\section{Elastic cotunnelling and its crossover to inelastic cotunnelling}

\subsection{Model and conventions}

An island holds a fixed number of electrons and is coupled by weak tunnel contacts to leads $j=1,2$. The elementary charge is $e>0$, and the chemical potentials of the leads obey $\mu_1-\mu_2=eV$. The current $I$ is $e$ times the net rate of electron transfer from lead 1 to lead 2, and $G=dI/dV$ at $V=0$.

Moving an electron from the Fermi level of a lead to the edge of the island's filled levels costs the energy $E_1>0$. Moving an electron from that edge to the Fermi level of a lead costs $E_2>0$. The premises are as follows.
\begin{enumerate}
\item The orbital levels $\varepsilon_k$ of the island, measured from the edge of filling, are equally spaced by $\Delta$. Each holds one electron of either spin, so $\Delta$ is the spacing of spin-degenerate levels. Apart from the charging energy the electrons are independent.
\item Tunnelling conserves spin and is described by
\begin{equation}
H_T=\sum_{jpk\sigma}\left(t_{jk}\,c^\dagger_{jp\sigma}d_{k\sigma}+\text{h.c.}\right),
\label{eq:ht}
\end{equation}
where $c_{jp\sigma}$ belongs to lead state $p$ and $d_{k\sigma}$ to island level $k$. The density of states of lead $j$ per spin is a constant $\nu_j$.
\item Over the ensemble of islands the amplitudes $t_{jk}$ have zero mean, are independent for different $k$ or different $j$, and have the mean square $\tau_j=\langle|t_{jk}|^2\rangle$. This is assumed for levels within the Thouless energy $E_{\rm Th}$ of the edge, where $E_{\rm Th}$ is $\hbar$ divided by the time an electron needs to explore the island.
\item The energies obey $\Delta\ll E_{1,2}\ll E_{\rm Th}$ and $k_BT\ll E_{1,2}$.
\item Leads and island are in thermal equilibrium at temperature $T$ before each transfer, and the contact conductances are far below $e^2/h$. Rates are taken to lowest order in $H_T$.
\end{enumerate}

States with an added or a missing electron are treated as virtual, so that thermally activated transfers through their real occupation are not included in $I$ and $G$. A transfer from lead 1 to lead 2 then needs two tunnelling events, with the effective amplitude
\begin{equation}
\langle f|H_T\,\frac{1}{E_i-H_0}\,H_T|i\rangle ,
\label{eq:second}
\end{equation}
where $H_0$ is the Hamiltonian without tunnelling and $E_i$ the energy of the initial state.

\subsection{Conductance from the rate at zero bias}

Let $\Gamma_\rightarrow$ be the rate of transfers from lead 1 to lead 2 and $\Gamma_\leftarrow$ the rate of the reverse transfers. A configuration has the weight $\exp[-(H_0-\mu_1N_1-\mu_2N_2)/k_BT]$. A transfer conserves $H_0$, lowers $N_1$ by one and raises $N_2$ by one, so the final configuration has the weight of the initial one times $e^{-eV/k_BT}$. The squared matrix elements of a process and its reverse are equal. Hence $\Gamma_\leftarrow=e^{-eV/k_BT}\,\Gamma_\rightarrow$ and
\begin{equation}
I=e\,\Gamma_\rightarrow\left(1-e^{-eV/k_BT}\right),
\qquad
G=\frac{e^2}{k_BT}\,\Gamma_0 ,
\label{eq:fdt}
\end{equation}
where $\Gamma_0$ is $\Gamma_\rightarrow$ at $V=0$.

The rates contain the number of ways in which a lead electron can change its energy by $w$. With the Fermi function $f$ this number is governed by
\begin{equation}
K(w)=\int_{-\infty}^{\infty}f(\varepsilon)\,[1-f(\varepsilon+w)]\,d\varepsilon .
\end{equation}
The Fermi function satisfies $f(\varepsilon+w)[1-f(\varepsilon)]=e^{-w/k_BT}f(\varepsilon)[1-f(\varepsilon+w)]$. Subtracting the left side from $f(\varepsilon)[1-f(\varepsilon+w)]$ leaves $f(\varepsilon)-f(\varepsilon+w)$, whose integral over $\varepsilon$ is $w$. Therefore
\begin{equation}
K(w)=\frac{w}{1-e^{-w/k_BT}},\qquad K(0)=k_BT .
\label{eq:K}
\end{equation}

The contact conductance $G_j$ is defined as the conductance that contact $j$ alone would have without charging energy and with the island levels smeared into a continuum of density $1/\Delta$ per spin. The golden rule gives the zero-bias rate $2(2\pi/\hbar)\nu_j\tau_jK(0)/\Delta$, the first factor 2 counting spins. The argument leading to (\ref{eq:fdt}) applies to this single contact as well, so
\begin{equation}
G_j=\frac{4\pi e^2}{\hbar}\,\frac{\nu_j\tau_j}{\Delta},
\qquad
\nu_j\tau_j=\frac{\hbar\,\Delta\,G_j}{4\pi e^2}.
\label{eq:Gj}
\end{equation}

\subsection{Elastic cotunnelling}

In an elastic transfer the island returns to its initial configuration. An electron of spin $\sigma$ disappears from state $p$ of lead 1 and appears in state $q$ of lead 2. Level $k$ can serve in two orders. If it is empty, the electron enters first and leaves second. If it is filled, its electron leaves first and is replaced afterwards. With $n_k=d_k^\dagger d_k$ for the spin in question, the anticommutation rules give
\begin{align}
(c_{2q}^\dagger d_k)(d_k^\dagger c_{1p})&=c_{2q}^\dagger c_{1p}\,(1-n_k),\\
(d_k^\dagger c_{1p})(c_{2q}^\dagger d_k)&=-\,c_{2q}^\dagger c_{1p}\,n_k .
\end{align}
The energy denominators in (\ref{eq:second}) are $-(E_1+\varepsilon_k)$ and $-(E_2-\varepsilon_k)$. The energies of the two lead states, of order $k_BT$, are dropped beside $E_{1,2}$. All levels lead to the same final state, so their amplitudes add:
\begin{equation}
A=\sum_k t_{2k}t_{1k}^*\left[-\frac{1-n_k}{E_1+\varepsilon_k}+\frac{n_k}{E_2-\varepsilon_k}\right].
\label{eq:A}
\end{equation}

Squaring $A$ produces products $t_{2k}t_{1k}^*t_{2l}^*t_{1l}$. For $k\neq l$ the average contains the factor $\langle t_{2k}t_{2l}^*\rangle=0$, and for $k=l$ it is $\tau_1\tau_2$. The interference terms between levels, and with them the relative sign in (\ref{eq:A}), therefore drop out of the average. Since $k_BT\ll E_{1,2}$, the thermal rounding of $n_k$ covers a small part of the energy range that contributes, and $n_k$ may be replaced by a step at the edge. Then
\begin{equation}
\langle|A|^2\rangle=\tau_1\tau_2\left[\sum_{\varepsilon_k>0}\frac{1}{(E_1+\varepsilon_k)^2}+\sum_{\varepsilon_k<0}\frac{1}{(E_2+|\varepsilon_k|)^2}\right].
\end{equation}
The summands vary on the scales $E_1$ and $E_2$, which are large compared with $\Delta$, so each sum becomes an integral with density $1/\Delta$:
\begin{equation}
\langle|A|^2\rangle=\frac{\tau_1\tau_2}{\Delta}\int_0^\infty\!\left[\frac{1}{(E_1+y)^2}+\frac{1}{(E_2+y)^2}\right]dy=\frac{\tau_1\tau_2}{\Delta}\,S,
\qquad S=\frac1{E_1}+\frac1{E_2}.
\label{eq:A2}
\end{equation}
The integrals converge at $y$ of order $E_{1,2}$. This is where $E_{1,2}\ll E_{\rm Th}$ enters, because the amplitudes must be independent over this range of levels.

The lead electron keeps its energy, so the zero-bias rate is $2(2\pi/\hbar)\nu_1\nu_2\langle|A|^2\rangle K(0)$. Inserting it in (\ref{eq:fdt}) and eliminating $\nu_j\tau_j$ with (\ref{eq:Gj}) gives
\begin{equation}
G_{\rm el}=\frac{4\pi e^2}{\hbar}\,\frac{S}{\Delta}\left(\frac{\hbar\Delta}{4\pi e^2}\right)^2G_1G_2 ,
\end{equation}
that is,
\begin{equation}
\boxed{\,G_{\rm el}=\frac{\hbar\,G_1G_2\,\Delta}{4\pi e^2}\left(\frac1{E_1}+\frac1{E_2}\right)\,}
\label{eq:Gel}
\end{equation}
This ensemble average does not depend on temperature under the stated premises.

\subsection{Inelastic cotunnelling}

In an inelastic transfer an electron from lead 1 enters the empty state $(k',\sigma')$, while an electron from a different filled state $(k,\sigma)$ leaves to lead 2. The island is left with an electron--hole pair of energy $m\Delta$, where $m=k'-k$. Negative $m$ means that a thermal excitation is removed.

The operators $c^\dagger_{2q\sigma}d_{k\sigma}$ and $d^\dagger_{k'\sigma'}c_{1p\sigma'}$ share no state and each contains two fermion operators, so they commute. The two orders of tunnelling thus have the same sign. The level energies involved are of order $k_BT$ or $\Delta$ and are dropped beside $E_{1,2}$, which leaves the amplitude $-t_{2k}t^*_{1k'}S$ with mean square $\tau_1\tau_2S^2$. Different pairs give different final states, so their rates add.

The number of available pairs is needed at fixed electron number. For $m\neq0$ define
\begin{equation}
P_m=\sum_{k\sigma\sigma'}\left\langle n_{k\sigma}\,(1-n_{k+m,\sigma'})\right\rangle ,
\end{equation}
the brackets now denoting the thermal average. Two relations determine $P_m$.

First, relabelling the levels in $P_{-m}$ gives
\begin{equation}
P_m-P_{-m}=\sum_{k\sigma\sigma'}\langle n_{k\sigma}-n_{k+m,\sigma'}\rangle
=2\sum_k\langle N_k-N_{k+m}\rangle=4m ,
\end{equation}
where $N_k=n_{k\uparrow}+n_{k\downarrow}$. The last sum telescopes: $N_k=2$ far below the edge and $N_k=0$ far above it, so it equals $2m$.

Second, moving an electron from $(k,\sigma)$ to $(k+m,\sigma')$ maps the configurations counted in $P_m$ one to one onto those counted in $P_{-m}$. The electron number stays the same and the energy rises by $m\Delta$, so $P_{-m}=e^{-m\Delta/k_BT}P_m$. Together,
\begin{equation}
P_m=\frac{4m}{1-e^{-m\Delta/k_BT}}=\frac{4}{\Delta}\,K(m\Delta).
\label{eq:Pm}
\end{equation}

The lead electron supplies the energy $m\Delta$, which contributes the factor $K(-m\Delta)$. The zero-bias rate is therefore
\begin{equation}
\Gamma_0=\frac{2\pi}{\hbar}\,\nu_1\nu_2\tau_1\tau_2S^2\,\frac4\Delta\sum_{m\neq0}K(m\Delta)K(-m\Delta).
\label{eq:G0}
\end{equation}
From (\ref{eq:K}),
\begin{equation}
K(w)K(-w)=(k_BT)^2\,h\!\left(\frac{w}{k_BT}\right),\qquad h(x)=\frac{x^2}{4\sinh^2(x/2)} .
\end{equation}
Equations (\ref{eq:fdt}), (\ref{eq:Gj}) and (\ref{eq:G0}) then yield
\begin{equation}
G_{\rm in}=\frac{\hbar G_1G_2}{2\pi e^2}\,S^2(k_BT)^2\,C(\delta),
\qquad C(\delta)=\delta\sum_{m\neq0}h(m\delta),\quad \delta=\frac{\Delta}{k_BT}.
\label{eq:ladder}
\end{equation}

The transfers with $m=0$ and $\sigma\neq\sigma'$, which flip the spin of a singly occupied level, are left out of (\ref{eq:ladder}). Their rate is $(2\pi/\hbar)\nu_1\nu_2\tau_1\tau_2S^2\,N_sK(0)$, with $N_s$ the mean number of singly occupied levels. Their conductance is thus $N_s\Delta S/2$ times $G_{\rm el}$. Singly occupied levels lie within an energy of order $k_BT+\Delta$ around the edge, so $N_s\Delta S$ is at most of order $(k_BT+\Delta)S$, which is small by premise 4.

The function $h$ is even and has $h(0)=1$. It decreases for $x>0$, because $\sinh y/y$ has a power series with positive coefficients. Its integral follows by parts:
\begin{equation}
\int_{-\infty}^{\infty}h\,dx=2\int_0^\infty\frac{x^2e^x}{(e^x-1)^2}\,dx
=4\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{2\pi^2}{3}.
\label{eq:int}
\end{equation}
For a decreasing function, $\delta\sum_{m\ge1}h(m\delta)$ lies below $\int_0^\infty h\,dx$ by at most $\delta h(0)=\delta$. Counting both signs of $m$,
\begin{equation}
\frac{2\pi^2}{3}-2\delta\;\le\;C(\delta)\;\le\;\frac{2\pi^2}{3}.
\label{eq:bound}
\end{equation}
To leading order in $\delta$ the inelastic conductance is
\begin{equation}
G_{\rm in}=\frac{\pi\hbar\,G_1G_2}{3e^2}\,(k_BT)^2\left(\frac1{E_1}+\frac1{E_2}\right)^2 .
\label{eq:Gin}
\end{equation}

\subsection{Crossover temperature}

The ratio of (\ref{eq:Gin}) to (\ref{eq:Gel}) is
\begin{equation}
\frac{G_{\rm in}}{G_{\rm el}}=\frac{4\pi^2(k_BT)^2}{3\Delta}\left(\frac1{E_1}+\frac1{E_2}\right).
\end{equation}
It grows as $T^2$ and equals one at
\begin{equation}
k_BT_*=\left[\frac{3\Delta}{4\pi^2}\,\frac{E_1E_2}{E_1+E_2}\right]^{1/2}.
\end{equation}
When adding and removing an electron cost the same energy, $E_1=E_2=E$, this becomes
\begin{equation}
\boxed{\,k_BT_*=\frac{\sqrt{3\Delta E}}{2\sqrt2\,\pi}\,}
\label{eq:Tstar}
\end{equation}
Elastic cotunnelling exceeds the inelastic part below $T_*$, and inelastic cotunnelling exceeds the elastic part above it.

The premises can be checked at $T_*$ itself. Equation (\ref{eq:Tstar}) gives
\begin{equation}
\frac{k_BT_*}{E}=\frac{1}{2\pi}\sqrt{\frac{3\Delta}{2E}},
\qquad
\frac{\Delta}{k_BT_*}=2\pi\sqrt{\frac{2\Delta}{3E}} .
\end{equation}
Both ratios vanish as $\Delta/E\to0$. The first agrees with the premise $k_BT\ll E$, and the second, through (\ref{eq:bound}), justifies replacing $C$ by $2\pi^2/3$. Equation (\ref{eq:Tstar}) is thus the leading term for small $\Delta/E$, with corrections of relative order $\sqrt{\Delta/E}$.

\subsection{Illustration: an etched graphene island}

Consider a square model island of side $L=$ 200~nm, etched from single-layer graphene. Its electrons are given the assumed linear dispersion $\varepsilon=\hbar vk$ in two valleys, with an assumed velocity $v$ of 1000~km/s and an assumed Fermi energy $E_F$ of 0.3~eV. The edges are assumed to mix the valleys, so that the levels keep spin degeneracy alone. The mean spacing is used for the equally spaced levels of the model.

One valley has $L^2k\,dk/2\pi$ states per spin in the interval $dk$. With $k=E_F/\hbar v$ and two valleys, the density of levels per spin is $L^2E_F/(\pi\hbar^2v^2)$, hence
\begin{equation}
\Delta=\frac{\pi\hbar^2v^2}{L^2E_F}.
\end{equation}
This gives $\Delta=$ 0.113~meV. Taking $L/v$ as the time to explore the island gives $E_{\rm Th}=\hbar v/L=$ 3.29~meV. The charging energies are assumed equal, $E_1=E_2=E=$ 1~meV. The required order $\Delta<E<E_{\rm Th}$ holds, with $E/\Delta=$ 8.82 and $E_{\rm Th}/E=$ 3.29.

For assumed contact conductances $G_1=G_2$ of 0.1 $e^2/h$, equation (\ref{eq:Gel}) gives an average elastic conductance of 1.11~nS. Equation (\ref{eq:Tstar}) gives $k_BT_*=$ 0.0656~meV, or $T_*=$ 0.762~K.

At this temperature $\Delta/k_BT_*=$ 1.73, so the discreteness of the levels is visible in the sum (\ref{eq:ladder}). Dividing (\ref{eq:ladder}) by (\ref{eq:Gel}) for $E_1=E_2=E$ gives
\begin{equation}
\frac{G_{\rm in}}{G_{\rm el}}=\frac{8k_BT}{E}\sum_{m=1}^{\infty}h\!\left(\frac{m\Delta}{k_BT}\right).
\end{equation}
The ratio is 0.119 at $T_*/2$, 0.737 at $T_*$ and 3.47 at $2T_*$. Every term grows with temperature, so for this model island the elastic and the pair-creating inelastic conductances cross between $T_*$ and $2T_*$, and the leading-order result (\ref{eq:Tstar}) lies somewhat below that crossing.

Replacing the level sum $C(\delta)$ in (\ref{eq:ladder}) by its limit $2\pi^2/3$ turns the ratio $G_{\rm in}/G_{\rm el}$ into the $T^2$ law that defines $T_*$. Both forms of the ratio are plotted against temperature for the model island, with $\Delta=$ 0.113 meV and $E_1=E_2=$ 1 meV held fixed. The sum over discrete levels runs below the $T^2$ law and therefore reaches one at a temperature slightly above $T_*$.

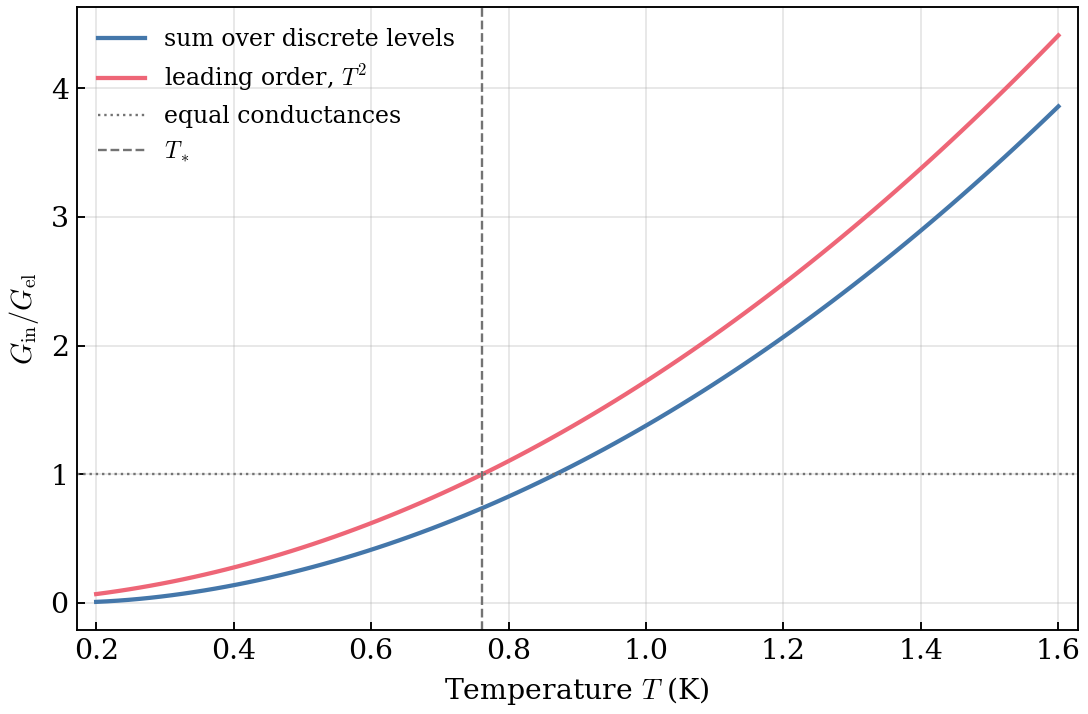

